DONNAN POTENTIAL, CO-ION EXCLUSION AND OSMOTIC PRESSURE

1. Statement

A compartment of liquid contains immobile charge of uniform density −eX, with X > 0, and exchanges solvent and small ions with a large reservoir of an ideal 1:1 electrolyte. Here e is the positive elementary charge, k is Boltzmann's constant and T is the temperature. The reservoir holds c cations and c anions per unit volume, with c > 0. All concentrations, X included, are number densities per unit volume of liquid. The cations are the counter-ions of the fixed charge, and the anions are its co-ions. Under the premises of section 2, the interior of the compartment has the following equilibrium properties.

(a) Donnan potential. The electrostatic potential ψ_D of the interior, measured from that of the reservoir, is negative and satisfies

sinh(eψ_D/kT) = −X/(2c).   (1)

(b) Co-ion exclusion. The interior concentrations of cations and anions are

c₊ = √(X²/4 + c²) + X/2,   c₋ = √(X²/4 + c²) − X/2.   (2)

They obey c₊c₋ = c² and c₋ < c < c₊.

(c) Osmotic pressure. The pressure that must be applied to the compartment, in addition to the reservoir pressure, to keep it from swelling is

Π = kT[√(X² + 4c²) − 2c].   (3)

(d) Limits. At high and at low salt concentration,

Π ≈ kTX²/(4c) for c ≫ X,   Π ≈ kTX for c ≪ X.   (4)

The sign ≈ means that the ratio of the two sides tends to 1 in the stated limit. Each of the two expressions in (4) is an upper bound on Π at every concentration.

2. Premises and notation

P1. Compartment and reservoir are in equilibrium at a common temperature. Solvent and both kinds of ion pass freely between them. The reservoir is so large that its concentration and pressure stay fixed, and the potential ψ is zero deep inside it.

P2. The solvent is an incompressible continuum of uniform permittivity ε. The fixed charges are attached to a framework of incompressible solid, which can expand by taking up liquid. Their number Z is constant, they have no translational entropy, and they are spread uniformly over the liquid volume V of the compartment, so that X = Z/V. Apart from the electrostatic energy, the framework has no free energy that depends on V.

P3. The ions are points of charge +e and −e and form an ideal solution. The standard chemical potential of each species is the same in the compartment as in the reservoir. The ions bind neither to each other nor to the framework.

P4. Electrostatics is treated in the mean field: each ion feels the potential ψ that Poisson's equation, in SI units, assigns to the mean charge density.

P5. The compartment is thick. It has an interior in which ψ takes a constant value ψ_D, and the limit of large volume per unit boundary area is taken, so that the boundary layer drops out of the free energy per unit volume.

These five premises define the range of validity of (1) to (4). Local ion densities are written n₊ and n₋, and their interior values c₊ and c₋. Three abbreviations are used:

y = eψ/kT,   s = X/(2c),   Q = √(X² + 4c²) = 2c√(1 + s²).

The interior value of y is y_D.

3. Equilibrium distribution of the ions

By P3, the free energy per unit volume of species i (i = + or −) at local density nᵢ is

nᵢμᵢ° + kT nᵢ[ln(nᵢ/n°) − 1],

where μᵢ° is the standard chemical potential at a fixed reference density n°. The derivative with respect to nᵢ, taken at nᵢ = c, is the chemical potential that the reservoir imposes:

μᵢ = μᵢ° + kT ln(c/n°).

At fixed temperature and chemical potentials, equilibrium minimises the grand potential, which is the free energy less the sum of chemical potential times particle number over the exchanged species. Subtracting μᵢnᵢ from the free energy density removes μᵢ° and n° and leaves kT nᵢ[ln(nᵢ/c) − 1]. In the reservoir this equals −kTc for each species. The solvent contributes the same amount per unit volume of liquid everywhere, because it is incompressible and the ions occupy no volume.

Let Ω be the grand potential measured from the state in which all the liquid is reservoir solution. Adding the field energy gives the density functional

Ω = ∫ { kT Σᵢ [nᵢ ln(nᵢ/c) − nᵢ + c] + (ε/2)|∇ψ|² } d³r.   (5)

The integral covers compartment and reservoir. By P4 the potential follows from the densities through

ε∇²ψ = −ρ,   ρ = e(n₊ − n₋ − Xθ),   (6)

where θ is 1 inside the compartment and 0 outside.

Now vary the ion densities with the fixed charge held in place. The square bracket in (5) changes by ln(nᵢ/c) δnᵢ. The field energy changes by

ε∫∇ψ·∇δψ d³r = −ε∫ψ∇²δψ d³r = ∫ψ δρ d³r.

The first equality is an integration by parts, whose surface term vanishes because ψ is zero deep in the reservoir. The second uses (6). With δρ = e(δn₊ − δn₋), the total change is

δΩ = kT ∫ { [ln(n₊/c) + y] δn₊ + [ln(n₋/c) − y] δn₋ } d³r.

It vanishes for arbitrary variations when both square brackets vanish, which gives the Boltzmann distributions

n₊ = c exp(−y),   n₋ = c exp(y).   (7)

The function n ln n has the positive second derivative 1/n, and the field energy is a non-negative quadratic form in ρ, which depends linearly on the ion densities. Hence Ω is strictly convex, and the stationary state (7) is its unique minimum.

4. Potential and concentrations in the interior

By P5 the potential is constant in the interior, so ∇²ψ = 0 there. Equation (6) then requires the charge density to vanish:

c₊ − c₋ = X.   (8)

Electroneutrality is thus a consequence of the premises. Inserting (7) in (8) gives

c[exp(−y_D) − exp(y_D)] = −2c sinh y_D = X,

which is (1). The hyperbolic sine increases strictly and takes every real value, so there is one solution:

ψ_D = −(kT/e) arsinh s = −(kT/e) ln[s + √(1 + s²)].   (9)

It is negative because s > 0. The permittivity does not appear in it.

Multiplying the two distributions (7) eliminates the potential:

c₊c₋ = c².   (10)

From (8) and (10),

(c₊ + c₋)² = (c₊ − c₋)² + 4c₊c₋ = X² + 4c².

Concentrations are positive, so the positive root applies:

c₊ + c₋ = Q = 2c cosh y_D.   (11)

Half the sum and half the difference of (11) and (8) give c₊ = (Q + X)/2 and c₋ = (Q − X)/2, which is (2). Since y_D < 0, equation (7) also gives c₋ < c < c₊. This proves (a) and (b).

By (8), the interior contains X counter-ions per unit volume that balance the framework, together with c₋ pairs of cation and anion. The fraction of the reservoir salt concentration that is admitted is therefore

r = c₋/c = √(1 + s²) − s = 1/[√(1 + s²) + s].   (12)

The last form shows that r falls steadily from 1 to 0 as s rises from 0 to infinity. To invert the relation, put c₋ = rc and c₊ = X + rc in (10). Then rX + r²c = c, or

c = Xr/(1 − r²).   (13)

In particular, the interior co-ion concentration is half the reservoir value when c = 2X/3.

5. Pressure from the grand potential

Let the framework be confined by a piston that is permeable to solvent and ions and is surrounded by reservoir liquid. The piston carries a load Π per unit area. When the compartment expands reversibly, it does work against this load. The solid is incompressible, so the volume swept by the piston equals the change dV of the liquid volume of the compartment, and the work is Π dV. At fixed temperature and chemical potentials this work is the decrease of Ω. Therefore

Π = −∂Ω/∂V at fixed Z, T and c.   (14)

By P5, Ω = Vω, where ω is the integrand of (5) in the interior. The field term is zero there, and (7) gives ln(c₊/c) = −y_D and ln(c₋/c) = y_D. Hence

ω = kT[−y_D(c₊ − c₋) − (c₊ + c₋) + 2c].

With (8), (9) and (11) this becomes

ω = kT[X arsinh(X/(2c)) − Q + 2c].   (15)

The derivative of arsinh(X/(2c)) with respect to X is 1/Q, and that of Q is X/Q. Two terms therefore cancel in the derivative of (15):

∂ω/∂X = kT[arsinh(X/(2c)) + X/Q − X/Q] = −eψ_D.   (16)

The reversible work of adding one fixed charge −e to the interior is thus its electrostatic energy in the Donnan potential.

At fixed Z the density X = Z/V changes with volume as dX/dV = −X/V. Equation (14) then reads

Π = −ω − V(∂ω/∂X)(−X/V) = X ∂ω/∂X − ω.

On inserting (15) and (16), the terms containing arsinh cancel, and

Π = kT(Q − 2c) = kT(c₊ + c₋ − 2c).   (17)

This is (3) and proves (c). The pressure is kT times the excess of the total density of mobile ions over that in the reservoir. It is positive because Q > 2c. Its derivatives are

∂Π/∂X = kTX/Q > 0,   ∂Π/∂c = −2kT(1 − 2c/Q) < 0.   (18)

Compression raises X and hence raises Π, so the compartment is mechanically stable under a constant load. Adding salt to the reservoir lowers Π.

6. Pressure from the forces at the boundary

The same pressure follows from the forces in the boundary layer. Take a planar boundary at z = 0, with reservoir liquid at z < 0 and the uniformly charged liquid of the compartment at z > 0. The electric field is −dψ/dz. It exerts on the mobile ions, and through them on the liquid, a force per unit volume that the gradient of the liquid pressure p must balance:

dp/dz = −e(n₊ − n₋) dψ/dz = kT d(n₊ + n₋)/dz.

The second equality follows by differentiating (7). Integration from the reservoir to the interior gives a pressure rise of kT(c₊ + c₋ − 2c), in agreement with (17).

To find the force on the framework, insert (7) in (6). With a = εkT/e², and primes for derivatives with respect to z,

a y″ = 2c sinh y + Xθ.   (19)

Multiply by y′ and integrate on each side of the boundary. The conditions are y → 0 and y′ → 0 deep in the reservoir, and y → y_D and y′ → 0 deep in the compartment. The results are

(a/2) y′² = 2c(cosh y − 1) for z < 0,

(a/2) y′² = 2c(cosh y − cosh y_D) + X(y − y_D) for z > 0.

The plane z = 0 carries no sheet of charge and ε is uniform, so y and y′ are continuous there. Equating the two right-hand sides at the boundary value y₀ = eψ₀/kT gives

X(y₀ − y_D) = 2c(cosh y_D − 1) = Q − 2c.   (20)

The electric force per unit area on the fixed charges is the integral of (−eX)(−dψ/dz) over z > 0. By (20) and (17) it equals

eX(ψ_D − ψ₀) = −kT(Q − 2c) = −Π.

The negative sign means that the force points towards the reservoir. The field of the boundary layer thus pulls the framework outwards with the force per unit area that the piston has to supply.

Equation (19) also fixes the length that enters P5. Put y = y_D + u for z > 0 and keep terms of first order in u. The constant terms cancel by (1), and (11) gives a u″ = Qu. The deviation from the Donnan potential therefore decays into the interior as exp(−z/λ), with

λ = √(εkT/(e²Q)).   (21)

A compartment is thick in the sense of P5 when its dimensions are large compared with λ.

7. Limits and bounds

High salt. Since (Q − 2c)(Q + 2c) = X², equation (17) can be written

Π = kTX²/(Q + 2c) = [kTX²/(4c)] · 2/[1 + √(1 + s²)].   (22)

The inequalities 1 < √(1 + s²) < 1 + s²/2 place the last factor between 1/(1 + s²/4) and 1. As 1/(1 + s²/4) exceeds 1 − s²/4, it follows that

1 − X²/(16c²) < Π/[kTX²/(4c)] < 1.   (23)

This proves the first limit in (4) and shows that it is an upper bound. For small s, equations (9) and (2) give

ψ_D ≈ −kTX/(2ec),   c₊ − c ≈ X/2,   c − c₋ ≈ X/2.

Half of the fixed charge is then balanced by added counter-ions and half by expelled co-ions. These first-order changes cancel in the sum c₊ + c₋, so the pressure is of second order in X.

Low salt. Comparing squares shows that X < Q < X + 2c. Insertion in (17) gives

kT(X − 2c) < Π < kTX.   (24)

This proves the second limit in (4) and completes the proof of (d). The same inequalities put c₊ = (Q + X)/2 between X and X + c. With c₋ = c²/c₊ from (10), and exp(−y_D) = c₊/c from (7), they give

c/(X + c) < r < c/X,   ln(X/c) < −y_D < ln(1 + X/c).   (25)

For c ≪ X, therefore, c₋ ≈ c²/X and ψ_D ≈ −(kT/e) ln(X/c). As c tends to zero at fixed X, the co-ion concentration vanishes quadratically and the potential diverges logarithmically. The pressure tends to the finite value kTX, the ideal pressure of the counter-ions that neutralise the framework.

Intermediate concentrations. Define t = Π/(kTX). From (1), (11) and (17),

t = (cosh y_D − 1)/sinh|y_D| = tanh(|y_D|/2),   (26)

which rises steadily from 0 to 1 with s. Equation (20) then takes the form y₀ = y_D + t. Squaring Q = 2c + tX gives X² = 4ctX + t²X², or

c = X(1 − t²)/(4t).   (27)

The pressure has thus fallen to half its low-salt limit when c = 3X/8.

The two expressions in (4) are equal at X = 4c, that is at s = 2, where (22) makes Π a fraction (√5 − 1)/2 of their common value. For s < 2 the high-salt expression is the smaller one, and the ratio of Π to it falls with s by (22). For s > 2 the low-salt expression is the smaller one, and the ratio of Π to it rises with s by (26). The smaller of the two expressions therefore exceeds Π by at most a factor 2/(√5 − 1) = 1.62.

8. Illustration: compacted bentonite against NaCl groundwater

The clay is represented by a model solid with an assumed grain density ρ_s = 2700 kg/m³ and an assumed amount q = 0.8 mol of negative elementary charges per kilogram of dry solid. All water in the saturated sample is counted as interlayer water, with the charge of the layers spread uniformly through it. This water is the compartment. The groundwater is an ideal, fully dissociated NaCl solution, so that Na⁺ is the counter-ion and Cl⁻ the co-ion. Premises P1 to P5 are imposed, and the results below are those of this model. Concentrations are quoted in mol/L, as number densities divided by the Avogadro constant N_A.

The sample is compacted to a dry density ρ_d = 1500 kg/m³ and held at constant volume at T = 298 K, where kT/e = 25.7 mV. The solid fills a fraction ρ_d/ρ_s of the sample, so the water fills

φ = 1 − ρ_d/ρ_s = 0.444.

A unit volume of sample contains N_A qρ_d fixed charges. Their density in the interlayer water is

X = N_A qρ_d/φ,

which corresponds to 2.700 mol/L.

For groundwater with c = 0.1 mol/L, the charge ratio is s = 13.5. Equation (9) gives y_D = −3.30, a Donnan potential of −84.7 mV. By (2), the interlayer water holds 2.704 mol/L of Na⁺ and 0.00370 mol/L of Cl⁻. The admitted fraction of chloride is r = 0.03699, which lies between the bounds 0.03571 and 0.03704 of (25).

Equation (3) gives a swelling pressure Π = 6.21 MPa on the confining wall, in addition to the groundwater pressure. It lies between the bounds 6.19 MPa and 6.69 MPa of (24) and is a fraction t = 0.929 of the low-salt limit. The potential at the boundary, from y₀ = y_D + t, is ψ₀ = −60.8 mV, and eX(ψ₀ − ψ_D) returns the same pressure, 6.21 MPa.

The same sample responds to a change of groundwater salinity as follows.

c (mol/L) | ψ_D (mV) | Na⁺ (mol/L) | Cl⁻ (mol/L) | r | Π (MPa)
0.01 | −144 | 2.700 | 3.70 × 10⁻⁵ | 0.00370 | 6.64
0.1 | −84.7 | 2.704 | 0.00370 | 0.0370 | 6.21
0.3 | −56.7 | 2.733 | 0.0329 | 0.110 | 5.37
1 | −28.5 | 3.030 | 0.330 | 0.330 | 3.37

From the first row to the last, the admitted fraction of chloride rises by a factor of 89.1, while the swelling pressure falls by a factor of 1.97. By (27), the pressure of the model clay is half its low-salt limit at c = 1.01 mol/L. By (13), its interlayer chloride concentration reaches half that of the groundwater at c = 1.80 mol/L.

The plot below shows the swelling pressure (3) of the model clay against the groundwater concentration, together with the two limits (4), for fixed charge of 2.700 mol/L and T = 298 K. The pressure stays below both limits, approaching kTX = 6.69 MPa in dilute groundwater and falling as 1/c at high salt. The limits cross at c = X/4, or 0.675 mol/L, where the smaller of the two is least accurate and exceeds Π by a factor of 1.62.

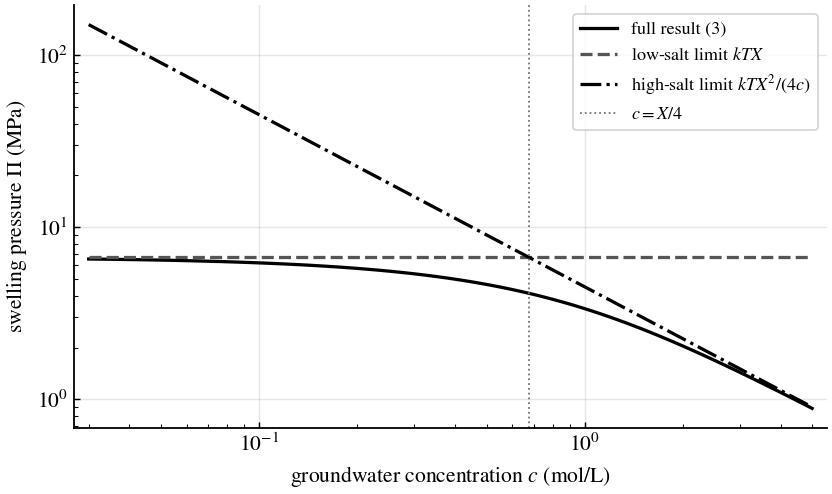

